Question: Why does a Gaussian spread of barriers turn interface-state annealing into an erfc?

I am modelling a worn NOR flash cell. Cycling has left interface states under its tunnel oxide, and the cell is then annealed in forming gas at 673 K. Each state is passivated by hydrogen in a first-order reaction with attempt rate v. The activation energies are Gaussian, with mean E0 and standard deviation s, and s is much larger than kT. The hydrogen supply is constant and passivated states do not dissociate again. I was given this estimate for the unannealed fraction after a time t:

F ≈ ½ erfc{[kT ln(vt) − E0]/(√2 s)}

How does it follow, and how large can its error be?

Answer

The estimate follows from replacing a smooth survival curve, about kT wide in energy, by a sharp step. The absolute error is at most 0.405 kT/s, at every annealing time. Here is the derivation, including that bound.

Premises and conventions

k is Boltzmann's constant, T the constant absolute temperature, ln the natural logarithm, and t > 0 the time since the start of the anneal. The complementary error function is erfc(z) = (2/√π) ∫ exp(−y²) dy, taken from z to ∞.

(a) Every interface state has a fixed barrier E. At t = 0 the barriers of the unpassivated states have the normalised density

g(E) = exp[−(E − E0)²/(2s²)] / (s√(2π)).

(b) A state with barrier E is passivated at the rate r(E) = v exp(−E/kT). The hydrogen concentration is constant, so its effect is contained in the constant v, which has the unit 1/s and is the same for all states.

(c) Passivated states stay passivated, and no new states form during the anneal.

The density in (a) runs over all real E, which gives a small weight to negative barriers. The numerical illustration bounds the effect of that weight.

Step 1: states with one barrier

Let f(E,t) be the surviving fraction of the states with barrier E. By (b) and (c) these states are only lost, at a rate proportional to their number:

∂f/∂t = −r(E) f, with f(E,0) = 1.

Since r(E) does not depend on time, the solution is

f(E,t) = exp[−vt exp(−E/kT)].   (1)

Step 2: average over the barriers

The unannealed fraction of the whole population is the survival of each group weighted by its initial share:

F(t) = ∫ g(E) exp[−vt exp(−E/kT)] dE, over all E.   (2)

This is the full result of the premises. What remains is to evaluate it for kT much smaller than s.

Step 3: find the annealing front

Define the energy

E* = kT ln(vt).   (3)

Then vt = exp(E*/kT), and (1) becomes

f = S(x), with S(x) = exp(−e^(−x)) and x = (E − E*)/kT.   (4)

Time now enters through E* alone. The function S rises monotonically from 0 at x → −∞ to 1 at x → +∞. Three kT below E* the surviving fraction is 1.9 × 10⁻⁹; three kT above E* it is 0.951. States well below E* are therefore passivated and states well above it survive. E* is the position of a front that moves up through the barrier distribution as ln t.

Step 4: replace the front by a step

Let H(x) be 0 for x < 0 and 1 for x > 0. Putting H in place of S in (2) leaves the states above the front:

F₀ = ∫ g(E) dE, from E* to ∞.

Substitute y = (E − E0)/(√2 s), so that dE = √2 s dy. The prefactor becomes √2 s/(s√(2π)) = 1/√π, and the lower limit becomes (E* − E0)/(√2 s). Hence

F₀ = (1/√π) ∫ exp(−y²) dy, from (E* − E0)/(√2 s) to ∞.

By the definition of erfc, and with (3),

F₀ = ½ erfc{[kT ln(vt) − E0]/(√2 s)}.   (5)

This is the estimate in the question. The sign is right: a longer anneal raises E*, and erfc falls as its argument rises.

Step 5: bound the error

Subtract F₀ from (2) and use E = E* + kT x:

F − F₀ = kT ∫ g(E* + kT x) [S(x) − H(x)] dx, over all x.   (6)

The density g never exceeds its peak value 1/(s√(2π)). Therefore

|F − F₀| ≤ A kT/(s√(2π)), with A = ∫ |S − H| dx.

To find A, set y = e^(−x), so that |dx| = dy/y. The two sides of the step contribute

a = ∫ S dx over x < 0 = ∫ e^(−y)/y dy, from 1 to ∞,

b = ∫ (1 − S) dx over x > 0 = ∫ (1 − e^(−y))/y dy, from 0 to 1.

Integrate both by parts, taking ln y as the integral of 1/y. The boundary terms vanish, which leaves

a = ∫ e^(−y) ln y dy, from 1 to ∞,

b = −∫ e^(−y) ln y dy, from 0 to 1.

Their difference is b − a = −∫ e^(−y) ln y dy from 0 to ∞. That is −Γ′(1) = γ, Euler's constant, 0.577. So A = a + b = γ + 2a = 1.02, and

|F − F₀| ≤ 0.405 kT/s.   (7)

The right-hand side does not contain t. As kT/s → 0, the estimate (5) converges to (2) uniformly in time, which is the precise meaning of the condition s ≫ kT. The bound is on the absolute error, so it does not guarantee a small relative error when F₀ itself is small.

Step 6: the leading correction

The two errors a and b do not cancel, because the step H overestimates survival above the front by more than it underestimates survival below it. In (6), replace g(E* + kT x) by g(E*). Since ∫ (S − H) dx = a − b = −γ,

F − F₀ = −γ kT g(E*) + R.   (8)

To bound R, let M be the largest value of |g′|. It occurs at E = E0 ± s and equals M = 1/(s²√(2πe)). By the mean value theorem, g(E* + kT x) differs from g(E*) by at most M kT |x|, so

|R| ≤ M (kT)² ∫ |x| |S − H| dx.

Integration by parts on each side of x = 0 turns this integral into ½ ∫ x² S′(x) dx. With y = e^(−x) it becomes ½ ∫ (ln y)² e^(−y) dy from 0 to ∞, which is ½ Γ″(1) = ½(γ² + π²/6).

The first-order term in (8) can be absorbed by moving the front. The derivative of F₀ with respect to E* is −g(E*), so raising E* by γkT changes F₀ by −γkT g(E*), up to a Taylor remainder of at most ½ M (γkT)². This gives the improved estimate

F₁ = ½ erfc{[kT (ln(vt) + γ) − E0]/(√2 s)}.   (9)

Adding the two remainders gives its error bound:

|F − F₁| ≤ (γ² + π²/12) (kT/s)²/√(2πe).   (10)

The error of (5) is thus of first order in kT/s, and that of (9) is of second order.

Step 7: what the estimate says about time

Differentiate (5) with respect to ln t, using dE*/d ln t = kT:

dF₀/d ln t = −kT g(E*).   (11)

At fixed temperature, each tenfold increase in time moves the front by kT ln 10. The loss per unit of ln t is greatest when the front passes the mean barrier, E* = E0. At that moment F₀ = ½, so the estimated half-annealing time is

t½ = exp(E0/kT)/v.   (12)

After t½ the front climbs into the upper half of the distribution, where g falls with energy, and every further factor in time removes fewer states.

Numerical illustration: the worn NOR cell at 673 K

Take a model cell with 10¹² cm⁻² interface states after cycling, annealed in forming gas for 1800 s. The barrier parameters are assumed: v = 10¹⁰ s⁻¹, E0 = 1.5 eV and s = 0.3 eV. The results belong to this model.

Thermal energy: kT = 0.0580 eV, so s/kT = 5.17.

Front: vt = 1.80 × 10¹³, and ln(vt) = 30.5. Hence E* = 1.77 eV, which lies above E0.

Argument of erfc: (E* − E0)/(√2 s) = 0.637.

Estimate (5): F₀ = 0.184. The expected density of remaining states is F₀ times the initial density, or 1.84 × 10¹¹ cm⁻².

Half-annealing time from (12): t½ = 17.1 s. The rest of the anneal works on the upper half of the barrier distribution.

Error of the step: the bound (7) is 0.078. Numerical integration of (2), with (E − E0)/s from −8 to 8, gives F = 0.163, so the actual error is 0.021, inside the bound. The shifted front (9) gives F₁ = 0.156. It differs from the integral by 0.0071, against a bound (10) of 0.010.

The step estimate (5) lies above the full average (2) at every annealing time plotted, while the shifted front (9) nearly coincides with that average. The curves show the unannealed fraction against t, with T = 673 K, v = 10¹⁰ s⁻¹, E0 = 1.5 eV and s = 0.3 eV held fixed. The vertical line marks t½ from (12), where the step estimate passes through ½.

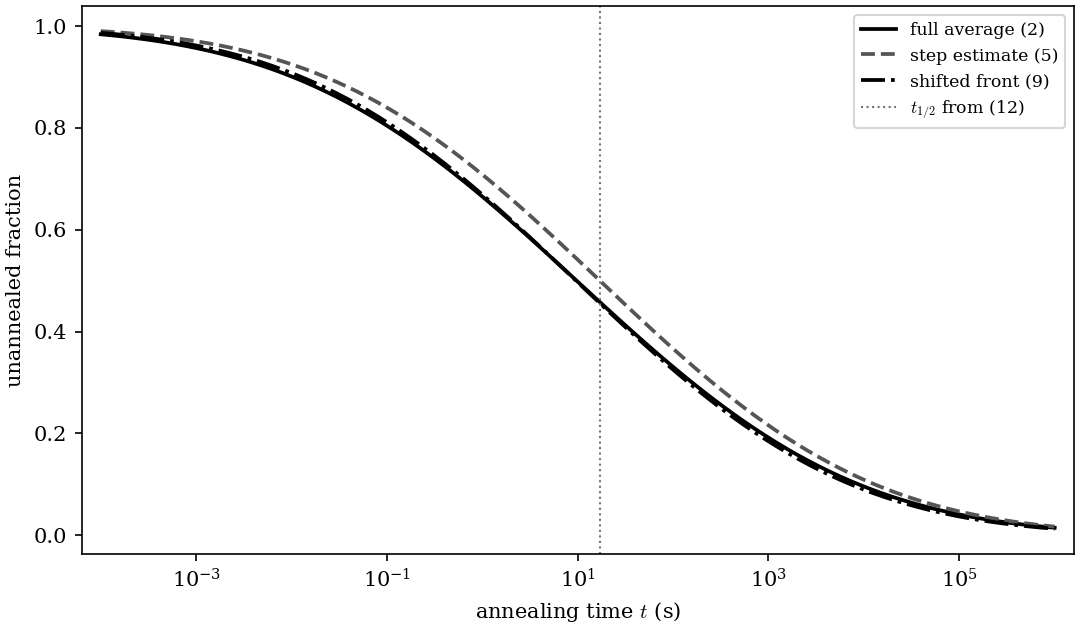

Negative barriers: their weight in the Gaussian is p = ½ erfc[E0/(√2 s)] = 2.9 × 10⁻⁷. Let q, between 0 and p, be the part of that weight which survives in (2). Cutting the density off at E = 0 and renormalising changes F to (F − q)/(1 − p). The change is (pF − q)/(1 − p), at most p/(1 − p) in magnitude, or 2.9 × 10⁻⁷ here.

For this model anneal, the simple estimate therefore leaves 18.4 % of the interface states unpassivated, and the full barrier average leaves 16.3 %.